## Problem: two ink parameters from six film thicknesses

I shear TIPS-pentacene from toluene at six blade speeds $U$ and record the dry thickness $h$. The readings, and all other data here, are made for the exercise and rounded as data are.

| $U$ (mm/s) | $h$ (nm) |
|---|---|
| 0.5 | 42.9 |
| 1 | 23.6 |
| 2 | 16.8 |
| 5 | 15.3 |
| 10 | 20.9 |
| 20 | 30.3 |

Each thickness has an independent error of mean zero and standard deviation $\sigma=$ 0.5 nm, rounding included. I take the speeds as free of error. The ink yields a volume $c=$ 0.02 of dry film per volume of solution, with a relative standard error $r_c=$ 3 %, independent of the thickness errors.

I want the evaporative supply $Q$, the entrainment coefficient $D$, the speed $U^*$ of least thickness and that thickness $h_{\min}$, each with its standard error.

## Model

In the steady state, solution leaves the reservoir by two routes. Per unit width, a volume flux $Q$ replaces what evaporates at the edge of the meniscus, and a flux $Ut$ leaves as a wet film of thickness $t$. I take $Q$ as independent of speed and use the Landau-Levich scaling $t=DU^{2/3}$. I also take the two fluxes as additive. All the solute they carry ends in the dry film, so $hU=c(Q+Ut)$ and

$$h=c\left[\frac{Q}{U}+DU^{2/3}\right].$$

To avoid fractional units I set $u=U/U_0$ with $U_0=$ 1 mm/s. Then

$$h=\frac{a}{u}+b\,u^{2/3},\qquad a=\frac{cQ}{U_0},\qquad b=cDU_0^{2/3}.$$

Both $a$ and $b$ are lengths. The derivative is

$$\frac{dh}{du}=\frac{2b}{3u^2}\left(u^{5/3}-\frac{3a}{2b}\right).$$

It is negative below the root of the bracket and positive above it, so the root is the global minimum for $u>0$:

$$u^*=\left(\frac{3a}{2b}\right)^{3/5},\qquad U^*=\left(\frac{3Q}{2D}\right)^{3/5}.$$

There $a/u^*=\tfrac23\,b\,u^{*2/3}$: the evaporative part is two thirds of the entrained part, or two fifths of the whole. Hence

$$h_{\min}=\frac{5a}{2u^*}=\frac53\left(\frac32\right)^{2/5}a^{2/5}b^{3/5}.$$

## Inferring the parameters

The model is linear in $a$ and $b$. With $x_i=1/u_i$ and $y_i=u_i^{2/3}$, I minimise $\sum_i(h_i-ax_i-by_i)^2$. Writing $S_{xy}=\sum_i x_iy_i$, and likewise for the other sums, I get the normal equations

$$aS_{xx}+bS_{xy}=S_{xh},\qquad aS_{xy}+bS_{yy}=S_{yh}.$$

With $\Delta=S_{xx}S_{yy}-S_{xy}^2$ their solution is

$$a=\frac{S_{yy}S_{xh}-S_{xy}S_{yh}}{\Delta},\qquad b=\frac{S_{xx}S_{yh}-S_{xy}S_{xh}}{\Delta}.$$

The table gives:

- $S_{xx}=$ 5.303, $S_{yy}=$ 88.30, $S_{xy}=$ 4.471
- $S_{xh}=$ 124.5 nm, $S_{yh}=$ 442.3 nm

So $a=$ 20.11 nm and $b=$ 3.991 nm. Dividing out $c$ and $U_0$:

- $Q=aU_0/c=$ 1005 µm²/s
- $D=b/(cU_0^{2/3})=$ 0.200 µm (mm/s)$^{-2/3}$

The minimum follows as $U^*=$ 3.37 mm/s and $h_{\min}=$ 14.94 nm. Of this thickness, 5.97 nm is evaporative and 8.96 nm entrained.

I check the fit with $\chi^2=\sum_i(h_i-ax_i-by_i)^2/\sigma^2=$ 3.0. The residuals are the projection of six independent errors onto a space of dimension $6-2$, so the expected value is 4. The scatter gives me no reason to enlarge $\sigma$.

Blade speed $U$ is varied in the plot of the fitted thickness and its two parts, with $a=$ 20.11 nm and $b=$ 3.991 nm held fixed, and the six readings are shown as points. The evaporative part falls with speed while the entrained part rises, and their sum passes through a shallow minimum at $U^*=$ 3.37 mm/s, between the readings at 2 and 5 mm/s.

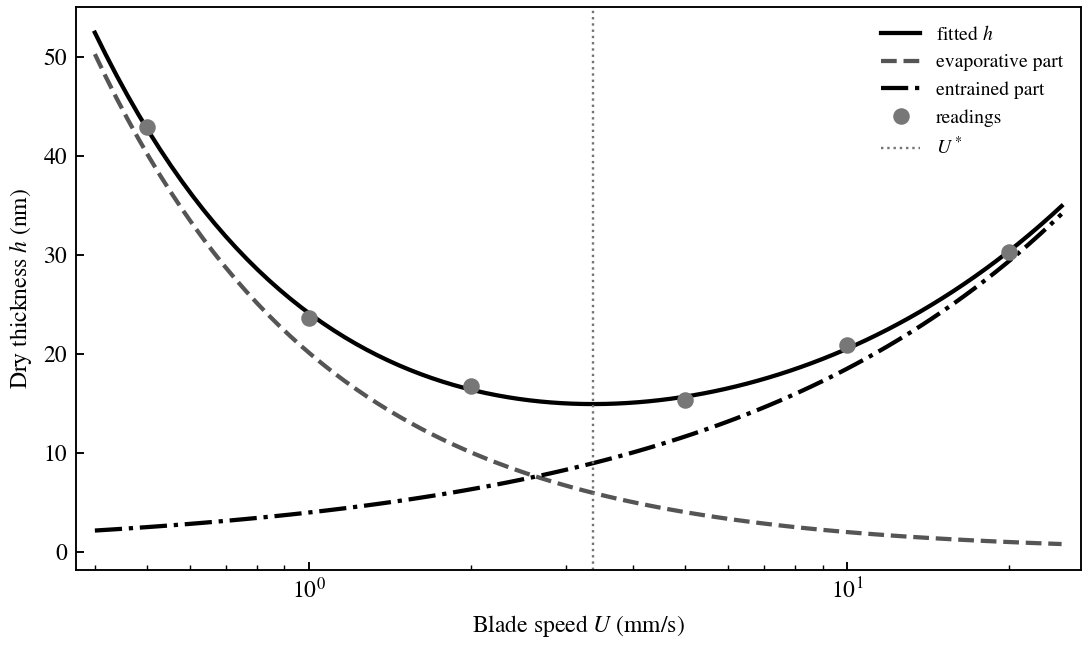

## Carrying the errors through

The solution for $a$ is a weighted sum of the readings, with weights $\alpha_i=(S_{yy}x_i-S_{xy}y_i)/\Delta$. For $b$ the weights are $\beta_i=(S_{xx}y_i-S_{xy}x_i)/\Delta$. Independent errors of equal variance therefore give

$$\begin{aligned}
V_a&=\sigma^2\sum_i\alpha_i^2=\frac{\sigma^2S_{yy}}{\Delta},\\
V_b&=\sigma^2\sum_i\beta_i^2=\frac{\sigma^2S_{xx}}{\Delta},\\
V_{ab}&=\sigma^2\sum_i\alpha_i\beta_i=-\frac{\sigma^2S_{xy}}{\Delta}.
\end{aligned}$$

The standard errors are 0.22 nm for $a$ and 0.054 nm for $b$. The covariance is negative because $S_{xy}>0$: a fit that assigns too much thickness to evaporation tends to assign too little to entrainment.

**Supply and entrainment.** To first order, the relative errors of $a$ and $c$ add in quadrature:

$$\left(\frac{\sigma_Q}{Q}\right)^2=\frac{V_a}{a^2}+r_c^2,\qquad
\left(\frac{\sigma_D}{D}\right)^2=\frac{V_b}{b^2}+r_c^2.$$

**Speed of the minimum.** From $\delta\ln u^*=\tfrac35(\delta a/a-\delta b/b)$,

$$\left(\frac{\sigma_{U^*}}{U^*}\right)^2=\frac{9}{25}\left[\frac{V_a}{a^2}+\frac{V_b}{b^2}-\frac{2V_{ab}}{ab}\right].$$

The negative covariance increases this error.

**Least thickness.** Since $dh/du=0$ at $u^*$, a shift of $u^*$ does not contribute at first order. What remains is $\delta h_{\min}=\delta a/u^*+u^{*2/3}\,\delta b$, and so

$$\sigma_{h_{\min}}^2=\frac{V_a}{u^{*2}}+u^{*4/3}V_b+2u^{*-1/3}V_{ab}.$$

Here the negative covariance reduces the error.

| Quantity | Value | Standard error |
|---|---|---|
| $Q$ (µm²/s) | 1005 | 32 |
| $D$ (µm (mm/s)$^{-2/3}$) | 0.200 | 0.007 |
| $U^*$ (mm/s) | 3.37 | 0.04 |
| $h_{\min}$ (nm) | 14.94 | 0.13 |

The error of $c$ enters the first two rows but not the last two. The thickness data fix $a$ and $b$ directly, and these determine $U^*$ and $h_{\min}$ without $c$. An error in $c$ rescales the inferred $Q$ and $D$ by the same factor and leaves $Q/D$ unchanged.

## Why I fit instead of picking the lowest reading

The lowest reading is at 5 mm/s, above the fitted $U^*$. With $U=U^*(1+\varepsilon)$ the model reads

$$\frac{h}{h_{\min}}=\frac{2}{5(1+\varepsilon)}+\frac35(1+\varepsilon)^{2/3}=1+\frac{\varepsilon^2}{3}+O(\varepsilon^3).$$

To second order, the thickness rises by one $\sigma$ when $|\varepsilon|=\sqrt{3\sigma/h_{\min}}$, which is 32 %. The fit gives $U^*$ with a relative standard error of 1.2 %, because it draws on the steep branches on both sides of the minimum.